# Dead layer in a SrTiO₃ capacitor: what if the surface polarisation is not zero?

A film of thickness $t$ fills $-t/2<x<t/2$ between identical ideal metal electrodes. Its polarisation $P(x)$ points along $x$ and excludes the background response, which has relative permittivity $\varepsilon_b$. With no free charge in the film, the displacement $D=\varepsilon_0\varepsilon_bE+P$ is uniform. The apparent permittivity is defined by $\varepsilon_{app}=Dt/(\varepsilon_0V)$, with $V=\int E\,dx$.

## Where the assumption enters

Start from the assumption that $P=0$ at both electrodes. To relax it, give each surface an energy $kP^2/2$ per area, with $k>0$. At fixed $D$, the energy per area to minimise is

$$F=\int_{-t/2}^{t/2}\left[\frac{aP^2}{2}+\frac{gP'^2}{2}+\frac{(D-P)^2}{2\varepsilon_0\varepsilon_b}\right]dx+\frac k2\left[P(-t/2)^2+P(t/2)^2\right],$$

where $a,g>0$. Inside the film, stationarity gives

$$gP''=\left(a+\frac1{\varepsilon_0\varepsilon_b}\right)P-\frac{D}{\varepsilon_0\varepsilon_b}.$$

The boundary terms give

$$P'(\pm t/2)=\mp\frac{P(\pm t/2)}{\lambda},\qquad \lambda=\frac gk.$$

The assumption $P=0$ is the limit $k\to\infty$, or $\lambda\to0$. It therefore enters through the boundary condition and leaves the equation inside the film unchanged.

## Solving with a finite λ

A uniform film has permittivity $\varepsilon=\varepsilon_b+1/(\varepsilon_0a)$ and polarisation $P_b=D(\varepsilon-\varepsilon_b)/\varepsilon$. Define

$$L^2=\frac{g}{a+1/(\varepsilon_0\varepsilon_b)},\qquad T=\tanh\frac{t}{2L}.$$

The even solution that meets both boundary conditions is

$$P=P_b\left[1-\frac{\cosh(x/L)}{\cosh(t/2L)+(\lambda/L)\sinh(t/2L)}\right].$$

Integrating $E=(D-P)/(\varepsilon_0\varepsilon_b)$ across the film gives

$$\frac{t}{\varepsilon_{app}}=\frac t\varepsilon+\frac{\varepsilon-\varepsilon_b}{\varepsilon\varepsilon_b}\,\frac{2LT}{1+\lambda T/L}.$$

At $\lambda=0$ the last term is the dead-layer term for fully suppressed surface polarisation. Expanding for $\lambda\ll L$ gives

$$\frac{t}{\varepsilon_{app}}=\frac t\varepsilon+\frac{\varepsilon-\varepsilon_b}{\varepsilon\varepsilon_b}\left[2LT-2\lambda T^2+O(\lambda^2/L)\right].$$

The first correction is negative: partial surface polarisation weakens the dead layer and raises the capacitance. Relative to the original dead-layer term, its magnitude is $\lambda T/L$.

## Size for a 10 nm film

Take $t=$ 10 nm. The compiled values for SrTiO₃ are $\varepsilon=$ 310 (Hong 2013) and a high-frequency constant of 5.2 (Pishtshev 2010), which the model uses as $\varepsilon_b$. The lengths $L=$ 0.4 nm and $\lambda=$ 0.05 nm are assumed, so the results below belong to this model film.

| Boundary treatment | $t/\varepsilon_{app}$ (nm) | $\varepsilon_{app}$ |
|---|---:|---:|
| $P=0$ | 0.1835 | 54.5 |
| First correction included | 0.1646 | 60.7 |
| Full dependence on $\lambda$ | 0.1667 | 60.0 |

The first correction lowers $t/\varepsilon_{app}$ by 0.0189 nm, which is 12.5% of the original dead-layer term. With this correction, $\varepsilon_{app}$ rises by 11.5%. The full expression gives a rise of 10.1%, so the first-order result slightly overstates the recovery.

$\lambda$ is varied from 0 to $L$ in the plot of $t/\varepsilon_{app}$, with $t=$ 10 nm, $L=$ 0.4 nm, $\varepsilon=$ 310 and $\varepsilon_b=$ 5.2 held fixed. Both curves leave the $P=0$ value with the same slope, but the full result flattens while the first-order line keeps falling. The gap between them is small at the assumed $\lambda=$ 0.05 nm and widens steadily as $\lambda$ approaches $L$.

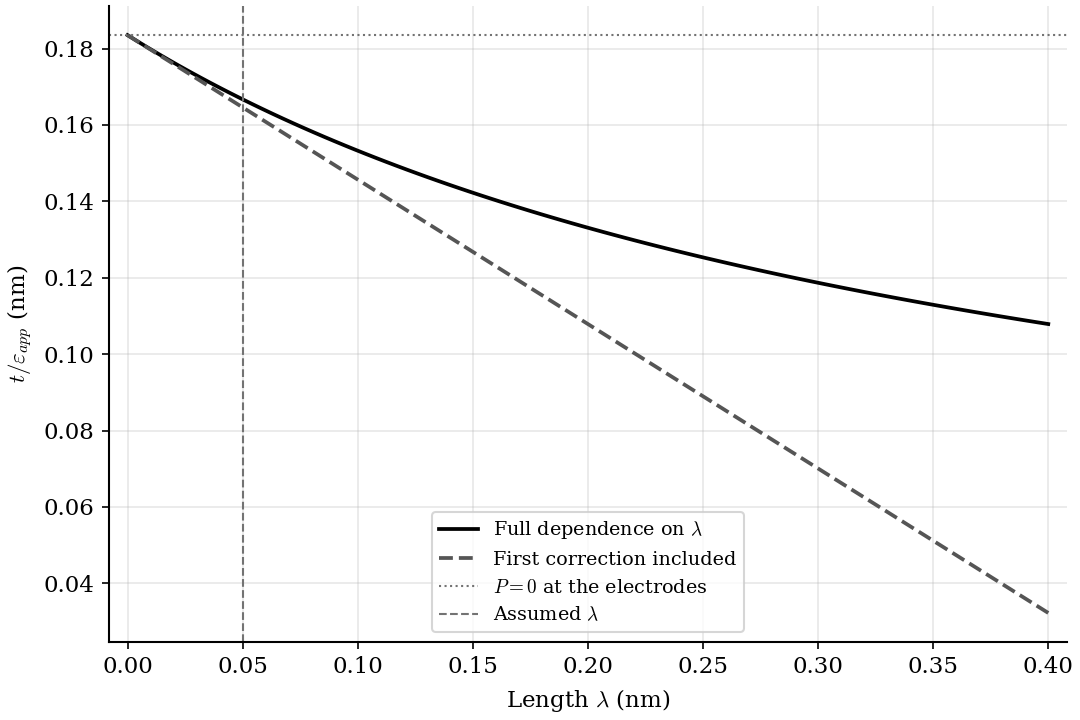

